# Unbleachable absorption in the grey-tone dose law

A bleaching resist on silicon is exposed at 436 nm with a dose that varies from pixel to pixel, so that development stops at a planned depth $z$ in each pixel. With the Dill parameter $B$ set to zero and with matched interfaces, the required surface dose is

$$E_0(z)=\frac1C\ln\!\left[1+\left(e^{CD_c}-1\right)e^{Az}\right].$$

The comments follow the derivation line by line. The assumption under examination is $B=0$.

**At "Dill parameters": what the symbols mean.** Depth $z$ is counted downward from the resist surface. $I(z,t)$ is the irradiance and $M(z,t)$ the fraction of absorber not yet bleached, with $M(z,0)=1$. The model consists of two equations:

$$\frac{\partial I}{\partial z}=-(AM+B)\,I,\qquad \frac{\partial M}{\partial t}=-C\,I\,M .$$

$A$ is the part of the absorption coefficient that bleaches, $B$ the part that stays, and $C$ the bleaching rate per unit of irradiance. All three are positive constants at the exposure wavelength, except where $B$ is set to zero. Coefficients are Napierian: they belong to $e^{-\alpha z}$, not to powers of ten.

**At "matched interfaces": what this removes.** Light enters at normal incidence without reflection, and none returns from the silicon. There is then one downward wave and no standing wave. The surface dose $E$ equals the incident dose. Each pixel is treated as laterally uniform.

**At "threshold dose": which dose is meant.** The local dose is $D(z)=\int I(z,t)\,dt$ over the whole exposure, with $D(0)=E$. Development removes every point with $D\ge D_c$, where $D_c>0$. Since $I$ decreases with depth, so does $D$, and the removed region reaches from the surface down to the depth where $D=D_c$.

**At the step from two equations to one.** The second Dill equation gives $M=e^{-CD}$ at the end of the exposure, whatever the time course of $I$. It also gives $IM=-(1/C)\,\partial M/\partial t$, hence

$$\int I M\,dt=\frac{1-e^{-CD}}{C}.$$

Integrating the first Dill equation over time therefore yields

$$\frac{dD}{dz}=-\frac{A}{C}\left(1-e^{-CD}\right)-B\,D .$$

This is where the assumption enters. The bleachable term saturates at $A/C$ as the dose grows, because each layer runs out of absorber. The $B$ term grows in proportion to the dose. Setting $B=0$ deletes the term that does not saturate.

**At the change from "dose at a depth" to "dose for a depth".** The last equation describes one exposure at varying position. The dose law asks for something else: the surface dose as a function of the planned depth. Write $u=CD$, $u_c=CD_c$ and $U(z)=C\,E(z)$. The right-hand side contains no explicit $z$, so separating variables between the surface and the planned depth gives

$$z=\int_{u_c}^{U}\frac{du}{A(1-e^{-u})+Bu}.$$

Differentiating with respect to $z$ gives

$$\frac{dU}{dz}=A\left(1-e^{-U}\right)+B\,U,\qquad U(0)=u_c .$$

The sign has changed because a deeper target needs a larger surface dose.

**At the logarithm.** For $B=0$ the integral is elementary, since $\ln(e^u-1)$ has the derivative $1/(1-e^{-u})$. Thus

$$Az=\ln\frac{e^{U_0}-1}{e^{u_c}-1},$$

and solving for $U_0=CE_0$ gives the dose law. For $C\to0$ at fixed $D_c$ and $z$ it becomes $E_0=D_c\,e^{Az}$, the law of Beer and Lambert for an absorber that does not bleach.

**At "B = 0": the first correction.** Let $U=U_0+B\,U_1+O(B^2)$ at fixed $z$, $A$, $C$ and $D_c$. Collecting the terms linear in $B$ gives

$$\frac{dU_1}{dz}=A\,e^{-U_0}\,U_1+U_0,\qquad U_1(0)=0 .$$

The function $1-e^{-U_0(z)}$ solves the equation without the source $U_0$. To see this, differentiate it and insert $dU_0/dz=A(1-e^{-U_0})$. Variation of constants then gives

$$U_1=\left(1-e^{-U_0}\right)\int_0^z\frac{U_0(s)}{1-e^{-U_0(s)}}\,ds .$$

Changing the variable from $s$ to $u=U_0(s)$, with $ds=du/[A(1-e^{-u})]$, leads to

$$E_1(z)=\frac{B\,U_1}{C}=\frac{B}{AC}\left(1-e^{-CE_0}\right)K(z),\qquad K(z)=\int_{u_c}^{CE_0}\frac{u\,du}{(1-e^{-u})^2}.$$

The corrected dose is $E_0+E_1$, and the remainder is of order $B^2$. Every factor in $E_1$ is positive for $z>0$, so the correction raises the dose.

**At the integral $K$.** Integration by parts gives $K=G(CE_0)-G(u_c)$ with

$$G(u)=\frac{u^2}{2}+u\ln(1-e^{-u})-\mathrm{Li}_2(e^{-u})-\frac{u}{1-e^{-u}}+\ln(e^u-1).$$

Here $\mathrm{Li}_2$ is the dilogarithm, $\mathrm{Li}_2(x)=\sum_{n\ge1}x^n/n^2$. Its contribution follows from $d\,\mathrm{Li}_2(e^{-u})/du=\ln(1-e^{-u})$.

**At two tempting shortcuts.** One might replace $A$ by $A+B$ in the dose law, or multiply $E_0$ by $e^{Bz}$. For $B>0$ and $z>0$ the first gives too little dose and the second too much:

$$\frac1C\ln\!\left[1+(e^{CD_c}-1)e^{(A+B)z}\right]<E(z)<e^{Bz}E_0(z).$$

For the lower bound, the replacement changes the term $BU$ into $B(1-e^{-U})$, which is smaller for $U>0$. The replaced equation therefore has the smaller slope at equal $U$, and its solution stays below.

For the upper bound, put $W=e^{Bz}U_0$. Then

$$\frac{dW}{dz}=BW+e^{Bz}A\left(1-e^{-U_0}\right).$$

The function $1-e^{-x}$ is strictly concave and vanishes at $x=0$, so $\lambda(1-e^{-x})>1-e^{-\lambda x}$ for $\lambda>1$ and $x>0$. With $\lambda=e^{Bz}$ this shows that $W$ has a larger slope than the true equation assigns to the same value. Since $W(0)=U(0)$, $W$ stays above $U$.

**At the dose written without correction: the depth error.** Suppose the pixel receives $E_0(z)$ although $B>0$. The depth $y$ that is reached follows from the separated integral with $CE_0(z)$ as its upper limit. Expanding the integrand to first order in $B$ gives

$$y-z=-\frac{B}{A^2}\,K(z)+O(B^2).$$

This agrees with $-E_1$ divided by the slope $dE_0/dz=(A/C)(1-e^{-CE_0})$. Because $1/(1+x)>1-x$ for $x>0$, the first-order term overstates the loss of depth.

**At "how large": the model resist.** Take assumed parameters for 436 nm light: $A$ = 6000 cm⁻¹, $B$ = 500 cm⁻¹, $C$ = 15 cm²/J and $D_c$ = 0.06 J/cm². They give $B/A$ = 0.0833 and $u_c$ = 0.900. The staircase has four planned depths in the resist. The fifth column is the depth $y$ reached with $E_0$ alone. The last is the depth still missing when $E_0+E_1$ is written. Both come from the separated integral with the full $B$.

| $z$ (nm) | $E_0$ (J/cm²) | $E_1$ (J/cm²) | $E_1/E_0$ (%) | $y$ (nm) | still missing (nm) |
|---|---|---|---|---|---|
| 500 | 0.0726 | 0.00174 | 2.40 | 442 | 0.683 |
| 1000 | 0.0865 | 0.00398 | 4.61 | 880 | 2.68 |
| 1500 | 0.102 | 0.00672 | 6.61 | 1310 | 5.94 |
| 2000 | 0.118 | 0.00994 | 8.44 | 1740 | 10.5 |

At the deepest step the first-order loss of depth is 300 nm, while the full integral gives 260 nm. The two shortcuts bracket the required dose between 0.123 and 0.130 J/cm². The corrected dose, 0.128 J/cm², lies inside this bracket.

The missing depth, planned minus reached, is plotted against the planned depth $z$ for the model resist, with $A$ = 6000 cm⁻¹, $B$ = 500 cm⁻¹, $C$ = 15 cm²/J and $D_c$ = 0.06 J/cm² held fixed. For $E_0$ alone it grows steadily with $z$, and the first-order estimate pulls away above the full integral. With $E_0+E_1$ the curve stays close to zero over the whole staircase.

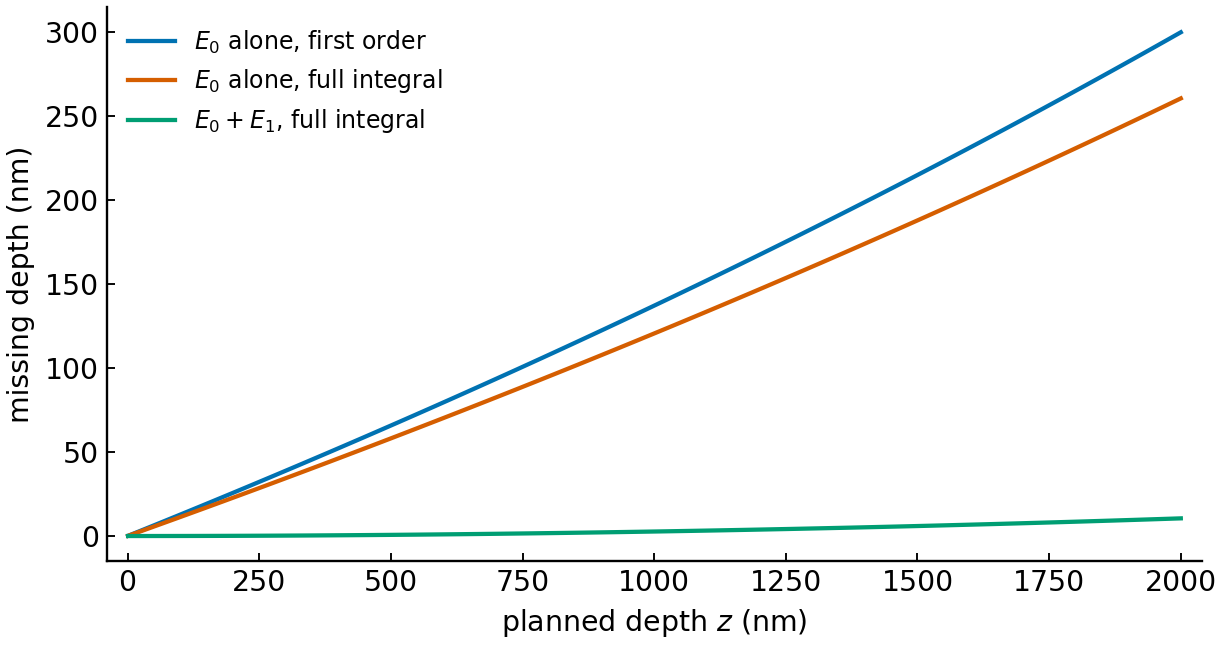

**At "stepped silicon": from resist depth to etched depth.** Let the resist and the silicon etch vertically at constant rates $r_r$ and $r_s$, with $S=r_s/r_r$. The initial thickness $h$ is at least the deepest planned depth, and etching stops when the unexposed resist has just been consumed, at time $h/r_r$. A pixel developed to depth $y$ loses its remaining resist at time $(h-y)/r_r$. Its silicon is then etched for a time $y/r_r$, to a depth $Sy$. The silicon staircase is the resist staircase multiplied by $S$.

With an assumed $S$ = 2, the deepest silicon step is planned at 4000 nm. Written with $E_0$, it comes out at 3480 nm, a loss of 521 nm.

**At "equal steps": the error is not a common scale factor.** Differentiating the reached depth with respect to the planned depth gives

$$\frac{dy}{dz}=\left[1+\frac BA\,\frac{U_0}{1-e^{-U_0}}\right]^{-1}.$$

The derivative of $u/(1-e^{-u})$ has the sign of $e^u-1-u$, which is positive for $u>0$. Since $U_0$ grows with $z$, $dy/dz$ falls with depth, and equally planned steps become successively smaller. In the model, four silicon steps planned at 1000 nm each come out, from the top, as 884, 875, 865 and 855 nm. One change of the etch ratio $S$ multiplies all four by the same factor and cannot make them equal. The depth-dependent dose correction $E_1(z)$ acts on each step separately.